## The thin-body correction to the logarithmic charge law

**On the premises.** An undoped semiconductor body of thickness $t_b$ and permittivity $\varepsilon_b$ fills $-t_b/2\le x\le t_b/2$, and the channel runs along $y$. Each face carries a charge-free oxide of capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. Both gates have the same work function and the same voltage $V_g$. Three further premises define the model:

- Electrons are the sole charge in the body; holes, dopants and interface charge are omitted.
- The electrons are classical: they form no confinement subbands and obey Boltzmann statistics at a uniform temperature $T$.
- The channel is gradual: $\partial^2\psi/\partial y^2$ is dropped from Poisson's equation for the potential $\psi$, and the electron quasi-Fermi potential $V$ depends on $y$ alone.

Let $q>0$ be the elementary charge, $\phi_t=k_BT/q$ the thermal voltage and $n_i$ the intrinsic density. Both $V_g$ and $V$ are measured from the source, and the zero of $\psi$ is chosen so that $n=n_i$ where $\psi=V$. Then

$$n=n_i\,e^{(\psi-V)/\phi_t},\qquad \frac{d^2\psi}{dx^2}=\frac{qn}{\varepsilon_b}.\tag{1}$$

**On what $Q$ counts.** Here $Q=q\int n\,dx$ is the magnitude of the electron charge per area in the whole body, whereas $C_{ox}$ belongs to one gate. Symmetry gives $d\psi/dx=0$ at $x=0$, so integrating (1) over half the body gives $\varepsilon_b\,d\psi/dx=Q/2$ at $x=t_b/2$. The displacement is continuous across the uncharged interface, and each oxide therefore drops the voltage $Q/(2C_{ox})$. With $\psi_s$ the surface potential and $\Delta\phi$ the work function of the gate minus that of the intrinsic body, in volts,

$$V_g=\Delta\phi+\psi_s+\frac{Q}{2C_{ox}}.\tag{2}$$

**On where the logarithm comes from.** By (1), the surface density $n_s$ satisfies $\psi_s-V=\phi_t\ln(n_s/n_i)$. Introduce the mean density $\bar n=Q/(qt_b)$ and split the ratio as $n_s/n_i=(\bar n/n_i)(n_s/\bar n)$. Equation (2) becomes

$$V_g-V=\Delta\phi+\phi_t\ln\frac{Q}{qn_it_b}+\frac{Q}{2C_{ox}}+\phi_t\,g,\qquad g\equiv\ln\frac{n_s}{\bar n}.\tag{3}$$

A flat potential across the body would give $g=0$, which is the uncorrected logarithmic charge law. The correction is contained in $g$, and finding it requires the density profile.

**On integrating Poisson's equation.** Let $\psi_0$ and $n_0$ be the values at the centre, and put $\theta=(\psi-\psi_0)/\phi_t$. With primes for $d/dx$, (1) reads

$$\theta''=\kappa e^{\theta},\qquad \kappa=\frac{qn_0}{\varepsilon_b\phi_t},\qquad \theta(0)=\theta'(0)=0.$$

Multiplying by $2\theta'$ and integrating from the centre gives $\theta'^2=2\kappa(e^\theta-1)$. For $x>0$ the slope is positive, because $\theta''>0$. Separating the variables,

$$\sqrt{2\kappa}\,x=\int_0^\theta\frac{d\theta_1}{\sqrt{e^{\theta_1}-1}}=2\arccos e^{-\theta/2}.$$

Solving for $e^\theta=n/n_0$ gives

$$n(x)=\frac{n_0}{\cos^2(2\beta x/t_b)},\qquad \beta^2=\frac{\kappa t_b^2}{8}=\frac{qn_0t_b^2}{8\varepsilon_b\phi_t}.\tag{4}$$

The density must be finite up to the faces, so $0<\beta<\pi/2$.

**On trading $\beta$ for the charge.** The average of (4) over the body is $\bar n=n_0\tan\beta/\beta$, and its surface value is $n_s=n_0/\cos^2\beta$. Insert the first in $Q=qt_b\bar n$, eliminate $n_0$ with (4), and form the ratio $n_s/\bar n$:

$$u\equiv\frac{Q}{Q_0}=\beta\tan\beta,\qquad Q_0=\frac{8\varepsilon_b\phi_t}{t_b},\qquad g=\ln\frac{2\beta}{\sin2\beta}.\tag{5}$$

The function $\beta\tan\beta$ rises monotonically from zero to infinity on the allowed interval, so each $Q$ fixes one $\beta$. Since $\sin2\beta<2\beta$, the correction $g$ is positive. Equations (3) and (5) are the full solution of the model.

**On what "first order in $Q$" means.** The expansion is applied to $g$, with $u$ as the small parameter. The logarithm of $Q$ and the oxide term in (3) are kept as they stand. From $u=\beta^2+\beta^4/3+O(\beta^6)$, inversion gives $\beta^2=u-u^2/3+O(u^3)$. The series $\ln(z/\sin z)=z^2/6+z^4/180+O(z^6)$ at $z=2\beta$ then yields

$$g=\frac23\beta^2+\frac{4}{45}\beta^4+O(\beta^6)=\frac23u-\frac{2}{15}u^2+O(u^3),\tag{6}$$

where the second coefficient is $-2/9+4/45=-2/15$. In the linear term the thermal voltage cancels:

$$\phi_t\,\frac23u=\frac23\,\phi_t\,\frac{Qt_b}{8\varepsilon_b\phi_t}=\frac{Qt_b}{12\varepsilon_b}.$$

Collect the constants of (3) in $V_0=\Delta\phi+\phi_t\ln[Q_0/(qn_it_b)]$. To first order in $Q/Q_0$,

$$\boxed{\;V_g-V=V_0+\phi_t\ln\frac{Q}{Q_0}+Q\left[\frac{1}{2C_{ox}}+\frac{t_b}{12\varepsilon_b}\right]\;}\tag{7}$$

The body term has the same order in $Q$ as the oxide term. Their ratio, $C_{ox}t_b/(6\varepsilon_b)$, stays fixed as $Q\to0$.

**On why the number is 12.** To lowest order the charge is spread uniformly, so (1) gives the parabola $\psi-\psi_0=Qx^2/(2\varepsilon_bt_b)$. Its value at the surface is $Qt_b/(8\varepsilon_b)$, and its mean over the body is $Qt_b/(24\varepsilon_b)$.

With angle brackets for that mean, the definition of $g$ reads $g=\theta(t_b/2)-\ln\langle e^\theta\rangle$. Because $\theta$ is of order $u$, we have $\ln\langle e^\theta\rangle=\langle\theta\rangle+O(u^2)$. The logarithm of the charge thus measures the mean potential, while the oxide connects the gate to the surface potential. To first order the correction is the difference between the two:

$$\phi_t\,g=\psi_s-\langle\psi\rangle=\frac{Qt_b}{\varepsilon_b}\left(\frac18-\frac1{24}\right)=\frac{Qt_b}{12\varepsilon_b}.$$

**On the words "series capacitance".** Differentiating (7) at fixed $V$ gives

$$\frac{\partial V_g}{\partial Q}=\frac{\phi_t}{Q}+\frac1C,\qquad \frac1C=\frac{1}{2C_{ox}}+\frac1{C_b},\qquad C_b=\frac{12\varepsilon_b}{t_b}.\tag{8}$$

Reciprocal capacitances add, so three elements lie in series: the statistical capacitance $Q/\phi_t$, the two oxides in parallel, and the body capacitance $C_b$. The field energy of the parabola gives the same $C_b$:

$$\frac{\varepsilon_b}{2}\int_{-t_b/2}^{t_b/2}\left(\frac{Qx}{\varepsilon_bt_b}\right)^2dx=\frac{Q^2t_b}{24\varepsilon_b}=\frac{Q^2}{2C_b}.$$

Counted per gate, with charge $Q/2$ and oxide capacitance $C_{ox}$, the body element is $6\varepsilon_b/t_b$. The correction is therefore equivalent to thickening each oxide by $\varepsilon_{ox}t_b/(6\varepsilon_b)$.

**On the size of the remainder.** The quadratic term of (6) bounds the error at every charge. To see this, use Euler's expansion of the cotangent, valid for $|z|<\pi$, in which $\zeta$ is the Riemann zeta function:

$$h(z)\equiv1-z\cot z=\sum_{k\ge1}c_kz^{2k},\qquad c_k=\frac{2\zeta(2k)}{\pi^{2k}}>0.$$

The identity $\tan\beta=\cot\beta-2\cot2\beta$ gives $u=h(2\beta)-h(\beta)$. Differentiating (5) gives $\beta\,dg/d\beta=h(2\beta)$, with $g=0$ at $\beta=0$, and also $u^2=\beta\,du/d\beta-u-\beta^2$. Put $a_k=(4^k-1)c_k>0$, so that $a_1=1$. For $0<\beta<\pi/2$ these three relations become

$$u=\sum_{k\ge1}a_k\beta^{2k},\qquad g=\sum_{k\ge1}\frac{a_k\beta^{2k}}{2k(1-4^{-k})},\qquad u^2=\sum_{k\ge2}(2k-1)\,a_k\beta^{2k}.$$

It follows that

$$\frac23u-g=\sum_{k\ge1}d_k\,a_k\beta^{2k},\qquad d_k=\frac23-\frac{1}{2k(1-4^{-k})}.$$

Here $d_1=0$ and $d_2=2/5$, which equals $\tfrac{2}{15}(2k-1)$ at $k=2$. For $k\ge3$ we have $0<d_k<\tfrac23\le\tfrac{2}{15}(2k-1)$. Comparing term by term with the series for $u^2$ gives $0<\tfrac23u-g<\tfrac{2}{15}u^2$, or in volts

$$0<\frac{Q}{C_b}-\phi_t\,g<\frac{2}{15}\,\phi_t\left(\frac{Q}{Q_0}\right)^2.\tag{9}$$

Thus (7) overestimates the gate voltage needed for a given charge, by less than the fraction $Q/(5Q_0)$ of the body term $Q/C_b$.

**On solving for the charge.** Divide (7) by $\phi_t$, exponentiate, and put $s=Q/(C\phi_t)$. The result has the form $se^s=\text{const}$, which the principal branch $W_0$ of the Lambert function solves:

$$Q=C\phi_t\,W_0\!\left(\frac{Q_0}{C\phi_t}\,e^{(V_g-V-V_0)/\phi_t}\right).\tag{10}$$

The right side of (7) increases with $Q$, so by (9) this charge lies below that of the full solution at the same voltage. The uncorrected law is (10) with $2C_{ox}$ in place of $C$. Its charge lies above the full solution, because $g>0$.

**On what the current inherits.** Take a constant mobility $\mu$, the Einstein relation, and a steady state without generation or recombination. By (1), the sum of drift and diffusion is

$$J_y=-q\mu n\frac{\partial\psi}{\partial y}+q\mu\phi_t\frac{\partial n}{\partial y}=-q\mu n\frac{dV}{dy}.$$

For a fin of height $H$, the current from drain to source is then $I=\mu HQ\,dV/dy$, independent of $y$. At fixed $V_g$, (7) gives $dV=-(\phi_t/Q+1/C)\,dQ$. Integrating over the channel length $L$, from the source charge $Q_S$ to the drain charge $Q_D$,

$$I=\frac{\mu H}{L}\left[\phi_t(Q_S-Q_D)+\frac{Q_S^2-Q_D^2}{2C}\right].$$

The end charges follow from (10) with $V=0$ and with $V$ equal to the drain voltage. In both charge and current, the correction amounts to replacing $2C_{ox}$ by $C$.

**On the numbers for a thin InGaAs body.** Take a classical model of an In$_{0.53}$Ga$_{0.47}$As body, 7 nm thick, at 300 K. Its relative permittivity is assumed to be 14. Each oxide has an assumed thickness of 4 nm and an assumed relative permittivity of 20. Boltzmann statistics and the absence of subbands are imposed at every density below, so the results are the model's and not the alloy's. Voltages are counted from $V_0$, which absorbs $n_i$ and $\Delta\phi$.

The thermal voltage is 25.9 mV, and the charge scale $Q_0/q$ is 2.29 × 10¹² cm$^{-2}$. The oxides supply $2C_{ox}$ = 8.85 µF/cm² and the body $C_b$ = 21.3 µF/cm². Their series value is $C$ = 6.25 µF/cm², which is 29 % below $2C_{ox}$. The same reduction would result from thickening each oxide by 1.67 nm.

The table compares the first-order body term with the full one, found by solving (5) for $\beta$.

| $Q/q$ (cm$^{-2}$) | $Q/Q_0$ | $Q/C_b$ (mV) | $\phi_t g$ (mV) | Difference (mV) | Bound (9) (mV) |
|---|---|---|---|---|---|
| 2 × 10¹¹ | 0.0875 | 1.51 | 1.48 | 0.0260 | 0.0264 |
| 10¹² | 0.437 | 7.54 | 6.93 | 0.612 | 0.660 |
| 2 × 10¹² | 0.875 | 15.1 | 12.8 | 2.28 | 2.64 |

In each row the difference is positive and below the bound. The full solution reaches the density of the middle row at $V_g-V-V_0$ = 3.65 mV. At that voltage the uncorrected law gives 1.16 × 10¹² cm$^{-2}$, which is 16 % too high. The corrected law (10) gives 9.88 × 10¹¹ cm$^{-2}$, which is 1.2 % too low.

The plot below extends this comparison over a range of gate voltages, for the same 7 nm body and 4 nm oxides at 300 K. The three curves merge at low charge, where the logarithm dominates. As the charge grows, the uncorrected law rises above the full solution, while the corrected law (10) stays below it and much closer, with a gap that widens as $Q$ approaches and passes $Q_0$.

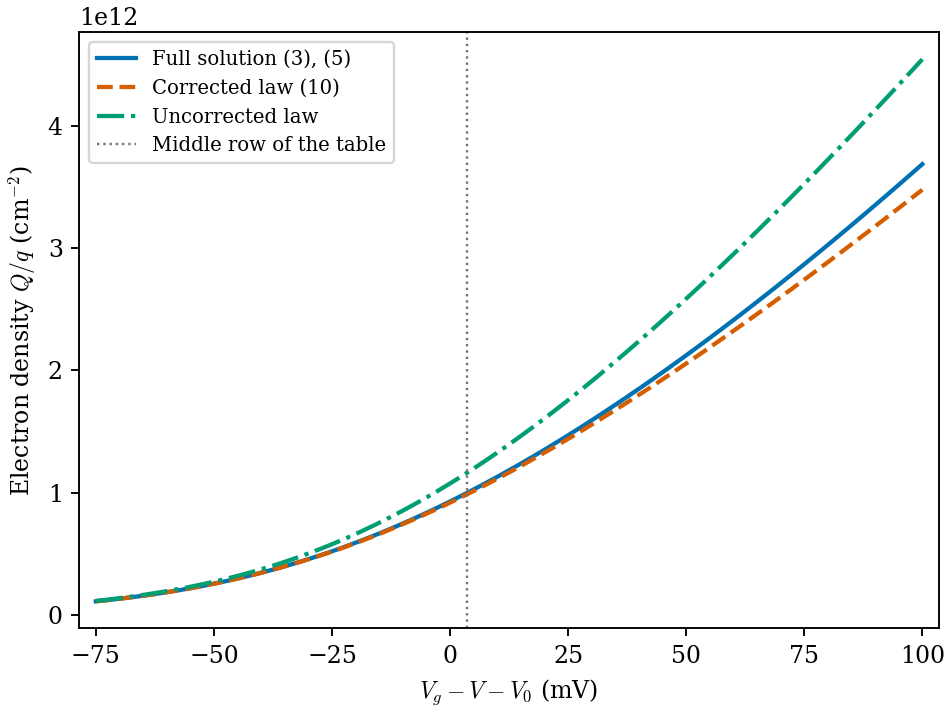

